Dear colleague,

A boron isolation diffusion tests an oxide mask by how much boron reaches the silicon below it. The following problem turns that test into a thickness and a time.

PROBLEM

An n-type silicon wafer has a uniform donor concentration C_B = 10¹⁶ cm⁻³. It is covered by an oxide mask and held in a boron source at 1200 °C for t_run = 6 hours. The model parameters for this temperature are assumed:

Boron concentration in the oxide at its outer surface: C0 = 2 × 10²⁰ cm⁻³
Boron diffusivity in the oxide: D_ox = 2 × 10⁻¹⁵ cm²/s
Boron diffusivity in the silicon: D_Si = 1.5 × 10⁻¹² cm²/s
Segregation coefficient: k = C_Si/C_ox = 0.3, the ratio of the boron concentrations on the two sides of the interface

The mask fails when the boron concentration at the silicon surface under it reaches C_B.

(a) Which mask thickness d_min is reached by failure just at the end of the run?
(b) When does a mask of d = 250 nm fail, and what is the boron concentration at the silicon surface under it at the end of the run?
(c) Which thickness would follow if the mask were treated as part of an infinitely thick oxide, with k applied at depth d?

Premises: diffusion is one-dimensional; the oxide thickness, C0, k and both diffusivities are constant; the donors stay uniform; the silicon is semi-infinite; and neither layer contains boron at the start.

SOLUTION

1. The first wave through the mask

Let x be the depth from the outer oxide surface, and y = x − d the depth in the silicon. I use

erfc(u) = (2/√π) ∫ exp(−v²) dv, from v = u to ∞.

For constant a, the function erfc((a ± x)/(2√(Dt))) solves the diffusion equation with diffusivity D. Boron entering a very thick oxide would therefore have the profile C0 erfc(x/(2√(D_ox t))). The interface at x = d sends part of this wave back and passes part of it on, so I try

C_ox = C0 [erfc(x/(2√(D_ox t))) + r erfc((2d − x)/(2√(D_ox t)))]
C_Si = T C0 erfc(z + y/(2√(D_Si t))), with z = d/(2√(D_ox t)).

Here r and T are constants to be found. At the interface all three error functions have the same argument z, at every time. This is why constant r and T suffice.

Segregation requires C_Si = k C_ox at the interface:

T = k(1 + r).

The flux −D ∂C/∂x must be the same on both sides. Each derivative contains the common factor exp(−z²)/√(πt), which cancels and leaves

√D_ox (1 − r) = √D_Si T.

With b = k√(D_Si/D_ox), the two conditions give 1 − r = b(1 + r), and hence

r = (1 − b)/(1 + b), T = 2k/(1 + b).

2. The later reflections

The returning wave adds r C0 erfc(2z) at the outer surface, where the concentration must stay at C0. A new inward wave, −r C0 erfc((2d + x)/(2√(D_ox t))), cancels that excess. It meets the interface with argument 3z and is split by the same r and T. Repeating the step gives the boron concentration at the silicon surface:

C_s(t) = [2kC0/(1 + b)] Σ (−r)ⁿ erfc((2n + 1)z), n = 0, 1, 2, …

The thickness and the time enter this sum through z alone. A fixed failure concentration therefore fixes z, and the failure time is proportional to d² even with all reflections included.

Keeping the term n = 0 and setting C_s = C_B gives the working formulas:

erfc(z) = C_B(1 + b)/(2kC0)
d_min = 2z √(D_ox t_run)
t_fail = d²/(4z² D_ox)

A positive root z requires the right-hand side of the first formula to lie between 0 and 1.

3. Part (a): the minimum thickness

The interface parameter is

b = 0.3 × √[(1.5 × 10⁻¹² cm²/s)/(2 × 10⁻¹⁵ cm²/s)] = 8.22.

It is dimensionless and larger than 1, so r = −0.783 is negative. All terms of the sum are then positive, and each one grows with time. The surface concentration thus rises steadily and crosses C_B once. Each term also falls with depth y in the silicon, so the surface is where the boron first reaches C_B.

The failure condition becomes

erfc(z) = (10¹⁶ cm⁻³)(1 + 8.22)/(2 × 0.3 × 2 × 10²⁰ cm⁻³) = 7.68 × 10⁻⁴,

with the root z = 2.379.

The run lasts t_run = 6 × 3600 s = 21600 s, so the diffusion length in the oxide is

√(D_ox t_run) = √[(2 × 10⁻¹⁵ cm²/s)(21600 s)] = 6.57 × 10⁻⁶ cm = 65.7 nm.

The minimum thickness is therefore

d_min = 2 × 2.379 × 65.7 nm = 313 nm.

The omitted reflections can be bounded. For n ≥ 1, each erfc((2n + 1)z) is at most erfc(3z), and the weights |r|ⁿ add up to |r|/(1 − |r|) = (b − 1)/2. Relative to the first term, the omitted part is therefore at most

[(b − 1)/2] erfc(3z)/erfc(z) = 2.8 × 10⁻²⁰.

For these parameters the first term determines the printed thickness.

4. Part (b): the thinner mask

The root z depends on the concentrations and on b, but not on the thickness. It can be used again:

t_fail = (250 nm)²/[4 × (2.379)² × 2 × 10⁻¹⁵ cm²/s] = 1.38 × 10⁴ s = 3.84 hours.

The same result follows from the ratio t_fail/t_run = (d/d_min)² = 0.639. The mask fails before the run ends.

At the end of the run, this mask has

z_end = d/(2√(D_ox t_run)) = (250 nm)/(2 × 65.7 nm) = 1.90.

The first term of the sum then gives

C_s = [2 × 0.3 × 2 × 10²⁰ cm⁻³/(1 + 8.22)] erfc(1.90) = 9.32 × 10¹⁶ cm⁻³.

This is 9.32 times the donor concentration. Boron outnumbers the donors at the surface that the mask was meant to protect.

5. Part (c): what the silicon changes

In an infinitely thick oxide there is no reflected wave. The concentration at depth d would be C0 erfc(z′), and applying k there gives the condition

erfc(z′) = C_B/(kC0) = (10¹⁶ cm⁻³)/(0.3 × 2 × 10²⁰ cm⁻³) = 1.67 × 10⁻⁴.

Its root is z′ = 2.662, which gives a thickness of

2z′√(D_ox t_run) = 2 × 2.662 × 65.7 nm = 350 nm.

This exceeds d_min by 37.2 nm. The difference comes from the factor 1 + r = 2/(1 + b) = 0.217, by which the first reflection multiplies the oxide concentration at the interface. Because b is larger than 1, this factor is below 1, and the oxide concentration at the interface is lower than it would be at the same depth in an infinitely thick oxide. For b < 1 the factor would exceed 1, and the infinite-oxide estimate would make the mask too thin in the first-term model.

Step 5, the comparison with an infinitely thick oxide, is plotted here as the boron concentration at the silicon surface against mask thickness after 6 hours at 1200 °C, with C0, k and both diffusivities held at their assumed values. The curve for the oxide on silicon lies below the infinite-oxide estimate by the same factor, 0.217, at every thickness. It therefore falls to C_B at 313 nm, while the estimate reaches C_B only at 350 nm.

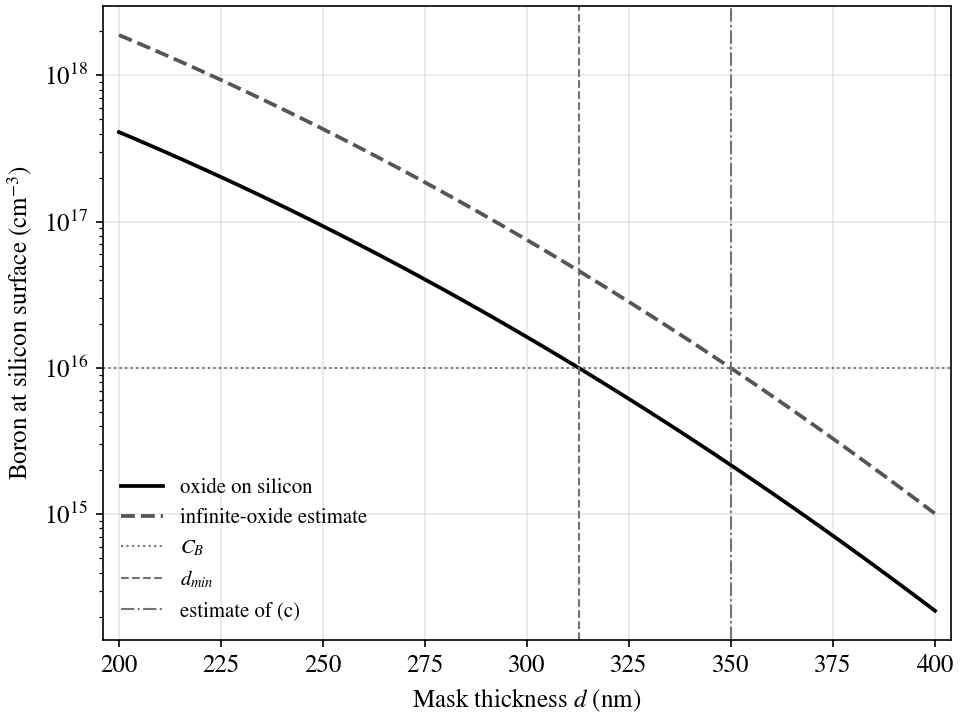

RESULTS FOR THE MODEL

(a) d_min = 313 nm for 6 hours.
(b) The 250 nm mask fails after 3.84 hours; at the end of the run C_s = 9.32 × 10¹⁶ cm⁻³.
(c) The infinite-oxide estimate is 350 nm.

With the other parameters unchanged, a run twice as long needs a mask √2 times as thick, and a mask half as thick lasts a quarter of the time.